# Savin's range-separated principle without short-range correlation: the H⁻ ion

**Problem.** (a) Derive Savin's variational principle and mark the step at which the short-range functional must be the full complement of the long-range problem. (b) Bound the energy error when this assumption is dropped. (c) Derive the error at large range parameter when short-range correlation is left out. (d) Evaluate it for H⁻.

**Conventions.** Hartree atomic units are used. Two nonrelativistic electrons with kinetic energy $T$ move in the potential $v=-1/r$ of a fixed nucleus, and $V=v(r_1)+v(r_2)$. With $u=|\mathbf r_1-\mathbf r_2|$, the repulsion $1/u$ is split into

$$W_{\rm lr}=\frac{\operatorname{erf}(\mu u)}{u},\qquad W_{\rm sr}=\frac{\operatorname{erfc}(\mu u)}{u}.$$

The ground state is a nondegenerate singlet with energy $E_0$ and density $n_0$. All minima are taken to be attained, and all functionals to be differentiable at the densities used.

## (a) Where the assumption enters

Define the constrained search over normalised antisymmetric wave functions of density $n$,

$$F^\mu[n]=\min_{\Psi\to n}\langle\Psi|T+W_{\rm lr}|\Psi\rangle ,\qquad F=F^{\infty}.$$

Levy's principle gives $E_0=\min_n\mathcal E[n]$, where $\mathcal E[n]=F[n]+\int vn\,d^3r$. For any density functional $A$, minimising first at fixed density and then over densities gives

$$\min_\Psi\left\{\langle\Psi|T+V+W_{\rm lr}|\Psi\rangle+A[n_\Psi]\right\}=\min_n\left\{F^\mu[n]+A[n]+\int vn\,d^3r\right\}.\tag{1}$$

**The assumption enters here:** $A$ is chosen to be the complement

$$\bar E^\mu_{\rm Hxc}[n]=F[n]-F^\mu[n].$$

Then $F^\mu$ cancels on the right of (1), which leaves $\min_n\mathcal E[n]$ and yields Savin's principle:

$$E_0=\min_\Psi\left\{\langle\Psi|T+V+W_{\rm lr}|\Psi\rangle+\bar E^\mu_{\rm Hxc}[n_\Psi]\right\}.\tag{2}$$

The minimiser $\Psi_\mu$ has density $n_0$ and realises $F^\mu[n_0]$. Let $\bar v=\delta\bar E^\mu_{\rm Hxc}/\delta n$ at $n_0$, and $\bar V_{\rm sr}=\bar v(\mathbf r_1)+\bar v(\mathbf r_2)$. Stationarity at fixed norm requires

$$(T+V+W_{\rm lr}+\bar V_{\rm sr})\Psi_\mu=e_\mu\Psi_\mu .\tag{3}$$

Inserting the expectation value of (3) into (2) gives

$$E_0=e_\mu+\bar E^\mu_{\rm Hxc}[n_0]-\int n_0\bar v\,d^3r .$$

At $\mu=0$, $W_{\rm lr}$ vanishes and (3) is the Kohn–Sham problem, with the doubly occupied orbital $\sqrt{n_0/2}$. For $\mu\to\infty$ the complement vanishes and (3) is the Schrödinger equation, with ground state $\Psi_\infty$.

## (b) Dropping the assumption

Put $A=\bar E^\mu_{\rm Hxc}+D$. By (1), the minimum becomes

$$\tilde E=\min_n\{\mathcal E[n]+D[n]\},$$

reached at a density $\tilde n$. The trial density $n_0$ gives $\tilde E\le E_0+D[n_0]$. Since $\mathcal E[\tilde n]\ge E_0$, also $\tilde E\ge E_0+D[\tilde n]$. The error $\Delta E=\tilde E-E_0$ therefore obeys

$$D[\tilde n]\le\Delta E\le D[n_0].$$

Take the density to respond linearly, so that $\tilde n-n_0$ is of first order in $D$. The two bounds then differ at second order, and

$$\Delta E=D[n_0]+O(D^2).\tag{4}$$

## (c) The error at large $\mu$

Leaving out short-range correlation means taking for $A$ the expectation value of $W_{\rm sr}$ in the Kohn–Sham determinant. For two electrons in one orbital this is

$$\bar E^\mu_{\rm Hx}[n]=\frac14\iint n(\mathbf r_1)\,n(\mathbf r_2)\,W_{\rm sr}\,d^3r_1\,d^3r_2 ,$$

so $D=\bar E^\mu_{\rm Hx}-\bar E^\mu_{\rm Hxc}$.

Let $I_\mu(u)$ be the spherically averaged distribution of $\mathbf u=\mathbf r_1-\mathbf r_2$ in $\Psi_\mu$, normalised by $\int4\pi u^2I_\mu\,du=1$. Its contact values in the interacting and Kohn–Sham states are

$$P=I_\infty(0),\qquad Q=I_0(0)=\frac14\int n_0^2\,d^3r .$$

**Step 1: Hartree and exchange.** $I_0$ is the averaged autocorrelation of $n_0/2$. For a density with square-integrable gradient, $I_0(u)=Q+O(u^2)$. With $\int W_{\rm sr}\,d^3u=\pi/\mu^2$,

$$\bar E^\mu_{\rm Hx}[n_0]=\frac{\pi Q}{\mu^2}+O(\mu^{-4}).\tag{5}$$

**Step 2: the wave function near contact.** With $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, the kinetic energy is $T=-\nabla_u^2-\tfrac14\nabla_R^2$. For $x=\mu u$ of order one, $\nabla_u^2$ scales as $\mu^2$ and $W_{\rm lr}$ as $\mu$. We adopt three premises:

- The other terms of (3) stay of order one at fixed $\mathbf R\neq0$.
- At fixed $u>0$, $\Psi_\mu-\Psi_\infty$ is of the order of the removed interaction's strength, $\pi/\mu^2$.
- The expansion near contact may be integrated over $\mathbf R$ term by term.

The spatial singlet function is even in $\mathbf u$, so it has no term linear in that vector. Write

$$\Psi_\mu=\Psi_\infty(\mathbf R,\mathbf u=0)\left[1+\frac{g(x)}{\mu}+\dots\right].$$

The terms of order $\mu$ in (3) give $(xg)''=\operatorname{erf}x$. Kato's cusp condition gives $\Psi_\infty\propto1+u/2+\dots$, and the second premise excludes an added constant of order $1/\mu$. Hence $g-x/2\to0$ at large $x$. The solution regular at the origin is

$$g(x)=\left(\frac x2+\frac1{4x}\right)\operatorname{erf}x+\frac{e^{-x^2}}{2\sqrt\pi}.$$

Squaring and integrating over $\mathbf R$ gives $I_\mu(u)=P\,[1+2g(\mu u)/\mu+\dots]$.

**Step 3: the complement.** The set searched in $F^\mu[n_0]$ does not depend on $\mu$, so the Hellmann–Feynman theorem applies:

$$\frac{dF^\mu}{d\mu}=\frac2{\sqrt\pi}\int_0^\infty4\pi u^2e^{-\mu^2u^2}I_\mu(u)\,du .$$

Using $\int_0^\infty x^2e^{-x^2}dx=\sqrt\pi/4$ and $\int_0^\infty x^2e^{-x^2}g\,dx=\sqrt2/4$, we obtain

$$\frac{dF^\mu}{d\mu}=\frac{2\pi P}{\mu^3}+\frac{4\sqrt{2\pi}\,P}{\mu^4}+o(\mu^{-4}).$$

Integration from $\mu$ to infinity gives $F-F^\mu$:

$$\bar E^\mu_{\rm Hxc}[n_0]=\frac{\pi P}{\mu^2}+\frac{4\sqrt{2\pi}\,P}{3\mu^3}+o(\mu^{-3}).\tag{6}$$

**Step 4: the result.** By (5) and (6), $D$ is of order $\mu^{-2}$, so the remainder in (4) is of order $\mu^{-4}$. Under the premises of (b) and Step 2,

$$\boxed{\Delta E=\frac{\pi(Q-P)}{\mu^2}-\frac{4\sqrt{2\pi}\,P}{3\mu^3}+o(\mu^{-3})}\tag{7}$$

The first correction is proportional to $Q-P$, the amount by which correlation lowers the contact value at fixed density.

## (d) Size in H⁻

Model the ground state by

$$\Psi=N^{-1/2}\,\Phi\chi,\qquad \Phi=e^{-ar_1-br_2}+e^{-br_1-ar_2},\qquad \chi=1+\frac u2 ,$$

with the assumed exponents $a$ = 1.1 and $b$ = 0.5. The factor $\chi$ satisfies the cusp condition used in Step 2. All numbers below belong to this model.

**Norm and energy.** Integration by parts gives

$$\langle T\rangle=\frac1N\iint\left(\chi^2\,\Phi\,T\Phi+\tfrac14\Phi^2\right)d^3r_1\,d^3r_2 .$$

The norm and all energy integrals follow by differentiating

$$\iint\frac{e^{-pr_1-qr_2-su}}{r_1r_2u}\,d^3r_1\,d^3r_2=\frac{16\pi^2}{(p+q)(p+s)(q+s)}$$

with respect to $p$, $q$ and $s$ and setting $s=0$. The results are $N$ = 1404 and $\langle T+V+1/u\rangle$ = −0.5247 hartree. This lies below the hydrogen-atom energy $-1/2$ by the model binding energy $B$ = 673 meV.

**Contact values.** Setting $\mathbf r_1=\mathbf r_2$ and integrating gives

$$P=\frac{4\pi}{N(a+b)^3}.$$

Integrating out one electron gives the density

$$n(r)=\frac2N\left[e^{-2ar}J_{2b}+2e^{-(a+b)r}J_{a+b}+e^{-2br}J_{2a}\right],$$

where $J_p(r_1)=\int e^{-pr_2}\chi^2\,d^3r_2$, that is,

$$J_p(r)=\frac{8\pi}{p^3}\left[1+r+\frac{r^2}{4}+\frac3{p^2}+\frac{4\,(1-e^{-pr})}{p^2r}-\frac{e^{-pr}}p\right].$$

Then $P$ = 0.00218, and radial quadrature of $n^2/4$ gives $Q$ = 0.0133. Since $Q>P$, the first correction raises the energy. In (7), the coefficient of $\mu^{-2}$ is 0.0348 and that of $\mu^{-3}$ is −0.00730.

**Effect on the binding energy.** For one electron there is no pair interaction, so both $A$ and the complement vanish and the threshold stays at $-1/2$. The binding energy thus falls by $\Delta E$. The two terms of (7) are:

| $\mu$ (bohr⁻¹) | $\mu^{-2}$ term (meV) | $\mu^{-3}$ term (meV) | Sum (meV) | Sum$/B$ (%) |
|---|---|---|---|---|
| 2 | 237 | −24.8 | 212 | 31 |
| 4 | 59.1 | −3.10 | 56.0 | 8.3 |
| 8 | 14.8 | −0.388 | 14.4 | 2.1 |

The leading term falls to one per cent of $B$ at $\mu$ = 11.9 bohr⁻¹.

**Comparison with $A=0$.** Omitting the whole functional means $D=-\bar E^\mu_{\rm Hxc}$, for which (4) and (6) give the leading error $-\pi P/\mu^2$. The ratio of the magnitudes of the two leading errors is $(Q-P)/P$ = 5.1. In this model of H⁻ at large $\mu$, keeping short-range Hartree and exchange without correlation therefore gives a larger error, of opposite sign, than omitting the short-range functional altogether.

The plot below shows the magnitudes of these errors against $\mu$ on logarithmic axes, for the model with $a$ = 1.1 and $b$ = 0.5. The sum of the two terms of (7) approaches the leading term from below, and that term crosses one per cent of $B$ at $\mu$ = 11.9 bohr⁻¹. The leading error for $A=0$, which is negative, has the same $\mu^{-2}$ slope but is smaller in magnitude by the factor 5.1.

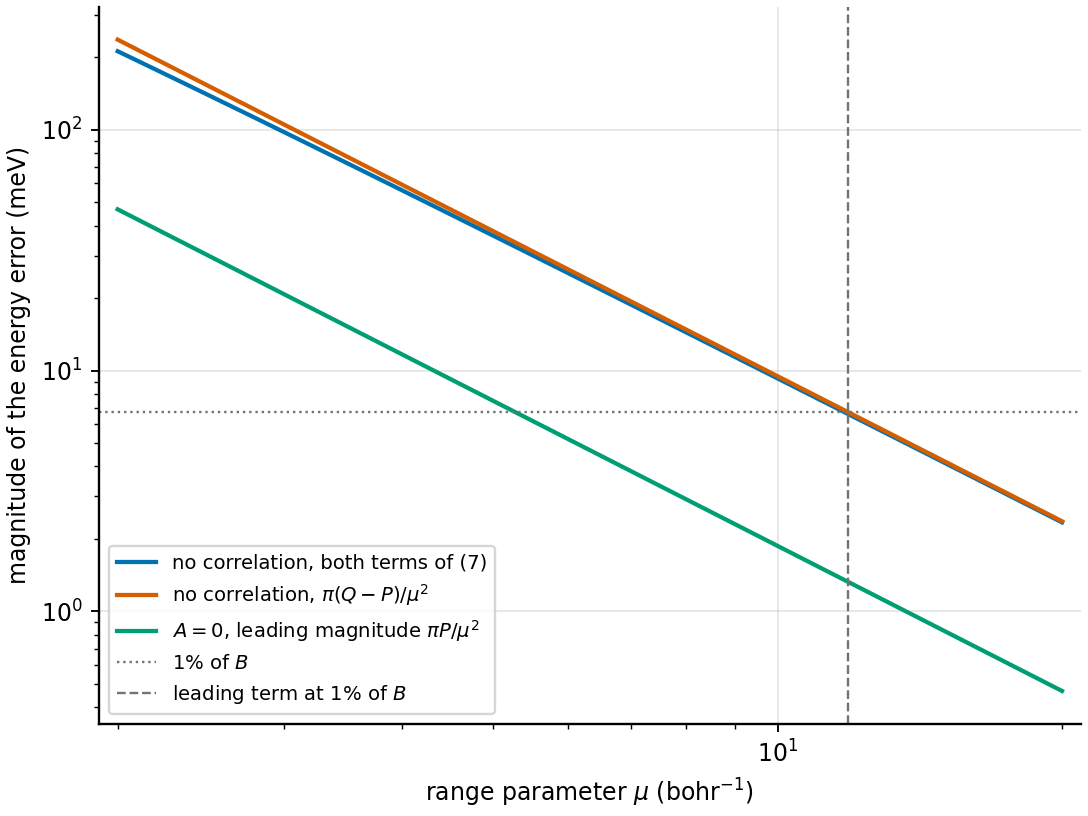

